# Appendix: Series and parallel bounds on the effective conductivity of a two-phase medium

## Result

Let two isotropic phases with thermal conductivities $k_1$ and $k_2$ fill volume fractions $f_1$ and $f_2=1-f_1$ of a periodic medium, and let their interfaces be perfect. Each principal value $\kappa$ of the effective conductivity tensor then satisfies

$$
k_S\le\kappa\le k_P,\qquad 
k_S=\Big(\frac{f_1}{k_1}+\frac{f_2}{k_2}\Big)^{-1},\qquad 
k_P=f_1k_1+f_2k_2 .
$$

A laminate attains both bounds: the series value $k_S$ along the normal of its layers, and the parallel value $k_P$ along each direction in their plane.

## Premises and conventions

1. Heat flow is steady, and there are no heat sources inside the medium.
2. Fourier's law holds at each point: the heat flux is $\mathbf q=-k\,\mathbf g$ with $\mathbf g=\nabla T$. The scalar $k(\mathbf r)$ equals $k_1$ or $k_2$, both positive, finite and independent of temperature.
3. Interfaces are perfect: the temperature and the normal component of $\mathbf q$ are continuous across them.
4. The microstructure is periodic with a rectangular cell. The shape and connectivity of the phases within the cell are arbitrary.

Angle brackets denote the average over the cell volume $V$, so that $\langle u\rangle=V^{-1}\int_V u\,dV$. "Periodic" means periodic with the cell. Functions $\theta$ and $\varphi$ below have square-integrable gradients.

## The cell problem

Impose a constant mean temperature gradient $\mathbf G$ and write

$$
\mathbf g=\mathbf G+\nabla\theta ,\qquad \theta\ \text{periodic}. \tag{1}
$$

The integral of $\nabla\theta$ over the cell reduces to differences of $\theta$ between opposite faces. These vanish by periodicity, so

$$
\langle\nabla\theta\rangle=0,\qquad \langle\mathbf g\rangle=\mathbf G. \tag{2}
$$

Energy conservation is imposed in the weak form

$$
\langle k\,\mathbf g\cdot\nabla\varphi\rangle=0\quad\text{for every periodic }\varphi. \tag{3}
$$

Where the fields and interfaces are smooth, integration by parts within each phase turns (3) into two statements. Inside each phase $\nabla\cdot(k\mathbf g)=0$, and across each interface the normal component of $k\mathbf g$ is continuous. Since $\theta$ has a square-integrable gradient across the whole cell, it has no jump at an interface. Equations (1) and (3) therefore contain premise 3 in full.

The problem has a solution. On periodic functions of zero mean, the bilinear form $\langle k\nabla\theta\cdot\nabla\varphi\rangle$ is bounded because $k$ is bounded above. It is coercive because $k$ has a positive lower bound and Poincaré's inequality holds. The Lax–Milgram theorem then gives one and only one $\theta$ of zero mean for each $\mathbf G$. Because (3) is linear, $\theta$ depends linearly on $\mathbf G$, and so does the mean of $k\mathbf g$. This defines the effective tensor $\mathbf K$:

$$
\langle k\,\mathbf g\rangle=\mathbf K\,\mathbf G,\qquad \langle\mathbf q\rangle=-\mathbf K\,\mathbf G. \tag{4}
$$

The mean flux in (4) is also the flux through a cross-section. To see this, choose a test function $\varphi(x)$ that depends on one cell coordinate, and let $J(x)$ be the average of $k g_x$ over the cross-section at $x$. Equation (3) becomes $\int \varphi'(x)J(x)\,dx=0$ for every periodic $\varphi$, which forces $J$ to be constant. Hence $J=\langle k g_x\rangle$ at each cross-section.

## Symmetry and the energy identity

Let $\mathbf G$ and $\mathbf G'$ be two imposed gradients with solutions $\mathbf g=\mathbf G+\nabla\theta$ and $\mathbf g'=\mathbf G'+\nabla\theta'$. Then

$$
\mathbf G'\cdot\mathbf K\mathbf G
=\langle(\mathbf g'-\nabla\theta')\cdot k\,\mathbf g\rangle
=\langle k\,\mathbf g'\cdot\mathbf g\rangle . \tag{5}
$$

The second equality uses (3) with $\varphi=\theta'$. The right-hand side is unchanged when the two fields are exchanged, so $\mathbf K$ is symmetric. It therefore has three real principal values with mutually perpendicular principal directions.

Setting $\mathbf G'=\mathbf G$ gives the energy identity

$$
\mathbf G\cdot\mathbf K\mathbf G=\langle k\,|\mathbf g|^2\rangle. \tag{6}
$$

If $\mathbf n$ is a unit vector along a principal direction with $\mathbf K\mathbf n=\kappa\mathbf n$, then $\kappa=\mathbf n\cdot\mathbf K\mathbf n$. It is thus sufficient to bound the quadratic form (6) for arbitrary $\mathbf G$.

## Upper bound

Let $\varphi$ be any periodic function, and compare the trial gradient $\mathbf G+\nabla\varphi$ with the solution $\mathbf g$. Their difference is $\nabla(\varphi-\theta)$, so

$$
\langle k|\mathbf G+\nabla\varphi|^2\rangle
=\langle k|\mathbf g|^2\rangle
+2\langle k\,\mathbf g\cdot\nabla(\varphi-\theta)\rangle
+\langle k|\nabla(\varphi-\theta)|^2\rangle .
$$

The middle term vanishes by (3), because $\varphi-\theta$ is periodic. With (6),

$$
\langle k|\mathbf G+\nabla\varphi|^2\rangle
=\mathbf G\cdot\mathbf K\mathbf G+\langle k|\nabla(\varphi-\theta)|^2\rangle
\ge \mathbf G\cdot\mathbf K\mathbf G . \tag{7}
$$

The solution thus minimises the quadratic form among all periodic trial functions. The trial $\varphi=0$, a uniform gradient, gives

$$
\langle k\rangle|\mathbf G|^2
=\mathbf G\cdot\mathbf K\mathbf G+\langle k|\nabla\theta|^2\rangle, \tag{8}
$$

and hence

$$
\mathbf G\cdot\mathbf K\mathbf G\le\langle k\rangle\,|\mathbf G|^2. \tag{9}
$$

## Lower bound

By (2), the mean of the solution gradient is $\mathbf G$. Take the scalar product with $\mathbf G$ and split the factor 1 into $k^{-1/2}k^{1/2}$:

$$
|\mathbf G|^2=\langle\mathbf G\cdot\mathbf g\rangle
=\big\langle (k^{-1/2}\mathbf G)\cdot(k^{1/2}\mathbf g)\big\rangle .
$$

The Cauchy–Schwarz inequality for square-integrable vector fields yields

$$
|\mathbf G|^4\le
\Big\langle\frac{|\mathbf G|^2}{k}\Big\rangle\,
\langle k|\mathbf g|^2\rangle
=|\mathbf G|^2\Big\langle\frac1k\Big\rangle\,\mathbf G\cdot\mathbf K\mathbf G ,
$$

where the last step is (6). For $\mathbf G\ne0$, division by $|\mathbf G|^2\langle1/k\rangle$ gives

$$
\mathbf G\cdot\mathbf K\mathbf G\ge\frac{|\mathbf G|^2}{\langle1/k\rangle}. \tag{10}
$$

## The two-phase form and the width of the interval

In a two-phase medium the averages contain the volume fractions and no other feature of the geometry:

$$
\langle k\rangle=f_1k_1+f_2k_2=k_P,\qquad
\Big\langle\frac1k\Big\rangle=\frac{f_1}{k_1}+\frac{f_2}{k_2}=\frac1{k_S}.
$$

Put $\mathbf G=\mathbf n$, a unit principal vector, in (9) and (10). The result is $k_S\le\kappa\le k_P$, as stated. The same inequalities hold for $\mathbf n\cdot\mathbf K\mathbf n$ along every direction, principal or not.

To find the width of the interval, write $k_S=k_1k_2/(f_1k_2+f_2k_1)$ and put the difference over a common denominator. Its numerator is

$$
(f_1k_1+f_2k_2)(f_1k_2+f_2k_1)-k_1k_2
=f_1f_2(k_1^2+k_2^2)+(f_1^2+f_2^2-1)k_1k_2 .
$$

Since $f_1+f_2=1$, the last bracket equals $-2f_1f_2$. Therefore

$$
k_P-k_S=\frac{f_1f_2\,(k_1-k_2)^2}{f_1k_2+f_2k_1}. \tag{11}
$$

The width vanishes when one phase is absent or when the two conductivities are equal, and in no other case.

## Conditions for equality

**Upper bound.** By (8), equality in (9) requires $\nabla\theta=0$ throughout the cell, so the temperature gradient is uniform. Equation (3) then reads $\langle k\,\mathbf G\cdot\nabla\varphi\rangle=0$ for every periodic $\varphi$. This says that the weak derivative of $k$ along $\mathbf G$ is zero: the microstructure does not vary along $\mathbf G$. Conversely, if $k$ does not vary along $\mathbf G$, then $\theta=0$ solves (3), and the upper bound is attained. Straight columns of any cross-section parallel to $\mathbf G$ meet this condition, and so do layers that contain $\mathbf G$.

**Lower bound.** Equality in the Cauchy–Schwarz inequality requires $k^{1/2}\mathbf g=c\,k^{-1/2}\mathbf G$ with a constant $c$. Hence $k\mathbf g=c\,\mathbf G$, and the heat flux is uniform. Averaging $\mathbf g=c\,\mathbf G/k$ and using (2) fixes $c=1/\langle1/k\rangle$. The periodic part of the temperature obeys

$$
\nabla\theta=\Big(\frac ck-1\Big)\mathbf G .
$$

Its derivatives perpendicular to $\mathbf G$ vanish, so $\theta$ depends on the coordinate along $\mathbf G$ alone. The same then holds for its derivative along $\mathbf G$, and thus for $k$. The series bound therefore requires layers whose normal is $\mathbf G$.

## Laminates attain both bounds

Let the layers be perpendicular to the unit vector $\mathbf n$, choose the cell axis $z$ along $\mathbf n$, and let $\Lambda$ be the period. Then $k=k(z)$.

**Gradient along the normal.** Take $\mathbf G=\mathbf n$ and propose

$$
\mathbf g=\frac{k_S}{k(z)}\,\mathbf n,\qquad
\theta(z)=\int_0^z\Big(\frac{k_S}{k(z')}-1\Big)dz' . \tag{12}
$$

The function $\theta$ is continuous. It is periodic because its increment over one period is $\Lambda(k_S\langle1/k\rangle-1)=0$. The product $k\mathbf g=k_S\mathbf n$ is constant, so (3) reduces to $k_S\,\mathbf n\cdot\langle\nabla\varphi\rangle=0$, which is true for periodic $\varphi$. The proposal is thus the solution, and (4) gives $\mathbf K\mathbf n=k_S\mathbf n$.

**Gradient in the plane of the layers.** Take a unit vector $\mathbf e$ perpendicular to $\mathbf n$. Since $k(z)$ does not vary along $\mathbf e$, the uniform gradient $\mathbf g=\mathbf e$ is the solution. Equation (4) gives $\mathbf K\mathbf e=\langle k\rangle\mathbf e=k_P\mathbf e$.

Together these results determine the tensor:

$$
\mathbf K=k_P(\mathbf I-\mathbf n\mathbf n^{\mathsf T})+k_S\,\mathbf n\mathbf n^{\mathsf T}. \tag{13}
$$

Its principal values are $k_S$ once and $k_P$ twice. For a unit vector $\mathbf m$ at an angle $\psi$ to the normal,

$$
\mathbf m\cdot\mathbf K\mathbf m=k_S\cos^2\psi+k_P\sin^2\psi ,
$$

which passes through the whole interval between the bounds as $\psi$ runs from 0 to $\pi/2$. The number and order of the layers do not enter, because $k_S$ and $k_P$ contain the total fractions alone.

**The premise of perfect interfaces.** Suppose instead that each of $M$ interfaces per period has a resistance $r>0$ for unit area. A flux of magnitude $J$ along the normal then produces an additional temperature step $Jr$ at each interface. The drop over one period is $J(\Lambda/k_S+Mr)$, and the effective value along the normal becomes

$$
\Big(\frac1{k_S}+\frac{Mr}{\Lambda}\Big)^{-1}<k_S .
$$

The lower bound thus fails for this stack, which shows that premise 3 is needed.

## A board between two isothermal faces

The bounds also hold for a finite board, without periodicity. Let a board of thickness $H$ and area $A$ occupy $0<z<H$. Its two faces are held at uniform temperatures that differ by $\Delta T>0$, and its edges are insulated. Write $\mathbf g=\mathbf G+\nabla\theta$, where $\mathbf G$ has magnitude $\Delta T/H$ and points along $z$, and where $\theta=0$ on both faces. Averages now extend over the board. Energy conservation is (3) for every $\varphi$ that vanishes on both faces; the absence of a condition on $\varphi$ at the edges expresses their insulation.

Let $P$ be the heat crossing the board per unit time. Test functions $\varphi(z)$ show, as before, that each level carries the same heat, so $\langle k g_z\rangle=P/A$. Define the conductivity of the board by

$$
k_b=\frac{P\,H}{A\,\Delta T}. \tag{14}
$$

The three ingredients of the proof remain available:

- Integration along $z$ gives $\langle\partial_z\theta\rangle=0$, because $\theta$ vanishes on both faces. Hence $\langle\mathbf G\cdot\mathbf g\rangle=|\mathbf G|^2$.
- The function $\theta$ is itself an admissible test function, so $\langle k|\mathbf g|^2\rangle=\mathbf G\cdot\langle k\mathbf g\rangle=k_b|\mathbf G|^2$.
- For the same reason, $\langle k\rangle|\mathbf G|^2=\langle k|\mathbf g|^2\rangle+\langle k|\nabla\theta|^2\rangle$.

The third line gives $k_b\le k_P$. The first two lines with the Cauchy–Schwarz inequality give $k_b\ge k_S$. For a given heat flow, (14) converts these bounds into

$$
\frac{PH}{A\,k_P}\le\Delta T\le\frac{PH}{A\,k_S}. \tag{15}
$$

Continuous planes parallel to the faces attain the right-hand side, since (12) with $\Lambda=H$ gives $\theta=0$ on both faces and no flux through the edges. Straight columns from face to face attain the left-hand side, since $\theta=0$ satisfies all conditions.

If heat flows instead between two opposite edges of a rectangular board, while the faces and the other edges are insulated, the argument holds with the axes relabelled. The planes then carry a uniform gradient and attain $k_P$.

## A solvable field that varies in two directions

Inequalities (9) and (10) were derived for any $k(\mathbf r)$ with positive lower and finite upper limits. A graded medium with a known solution displays them away from equality. Let

$$
k=k_0\exp\!\Big(a\cos\frac{2\pi x}{L}+b\cos\frac{2\pi y}{L}\Big),\qquad a,b\ne0 ,
$$

and let $I_0$ be the modified Bessel function, for which the average of $\exp(\pm a\cos 2\pi x/L)$ over a period is $I_0(a)$. For a unit mean gradient along $x$, the field

$$
g_x=\frac{\exp(-a\cos 2\pi x/L)}{I_0(a)},\qquad g_y=0
$$

is a gradient, since $g_x$ depends on $x$ alone, and its mean is 1. The product $k g_x=k_0\exp(b\cos2\pi y/L)/I_0(a)$ does not depend on $x$, so its divergence is zero. Averaging gives

$$
K_{xx}=k_0\frac{I_0(b)}{I_0(a)},\qquad
\frac1{\langle1/k\rangle}=\frac{k_0}{I_0(a)I_0(b)},\qquad
\langle k\rangle=k_0I_0(a)I_0(b).
$$

The value $K_{xx}$ exceeds the lower bound by the factor $I_0(b)^2$ and falls below the upper one by the factor $I_0(a)^2$. Both factors are greater than 1, because the power series of $I_0$ starts with 1 and continues with positive terms.

## Numerical illustration: copper planes in a glass-epoxy board

Consider a model board of thickness $H$ = 1.6 mm with 4 continuous copper planes, each 0.035 mm thick, and glass-epoxy in the remaining volume. Both phases are treated as isotropic, with assumed conductivities $k_1$ = 400 W/(m K) for the planes and $k_2$ = 0.4 W/(m K) for the glass-epoxy. The interfaces are perfect. The results below belong to this model.

The copper fraction is the total plane thickness divided by the board thickness, $f_1$ = 0.0875, and $f_2$ = 0.912. The two bounds are

| Quantity | Direction in the board | Value in W/(m K) |
|---|---|---|
| $k_S$ | through the thickness | 0.43831 |
| $k_P$ | in the plane | 35.365 |

Their ratio is $k_P/k_S$ = 80.7. Through the thickness, the planes raise the conductivity above that of the glass-epoxy by 9.58 %. More conductive planes could not lift it beyond the limit of $k_S$ for $k_1\to\infty$, which is $k_2/f_2$ = 0.43836 W/(m K). In the plane, the copper carries the share $f_1k_1/k_P$, or 99.0 % of the heat.

$k_1$, the conductivity of the planes, is varied in the plot of the two bounds, while $f_1$ = 0.0875 and $k_2$ = 0.4 W/(m K) are held fixed. The bounds touch at $k_1=k_2$ and separate on either side. Towards large $k_1$, the series bound levels off at $k_2/f_2$, whereas the parallel bound continues to rise.

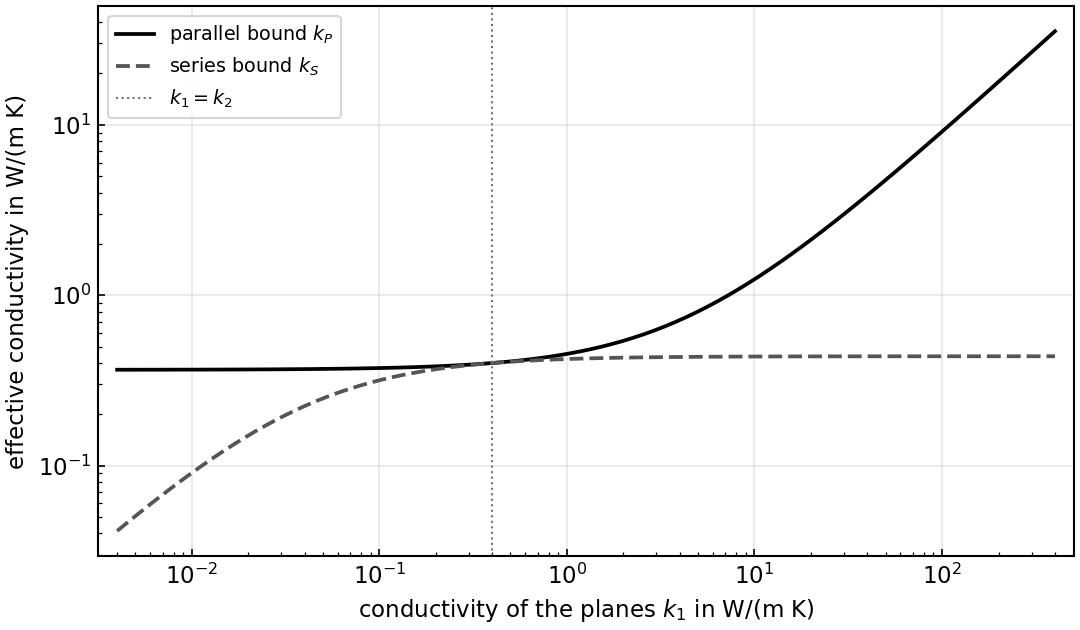

Let $P$ = 4 W cross a piece of area $A$ = 4 cm² from one isothermal face to the other. Equation (15) gives a temperature difference of 36.5 K for the planes. The same copper volume, reshaped into straight columns from face to face, gives 0.452 K. Any other arrangement of the same two volumes, with perfect interfaces, gives a difference within this interval.

If the faces are insulated and two opposite edges of a square piece differ by 10 K, the side length cancels and the heat flow is $k_PH\,\Delta T$ = 0.566 W.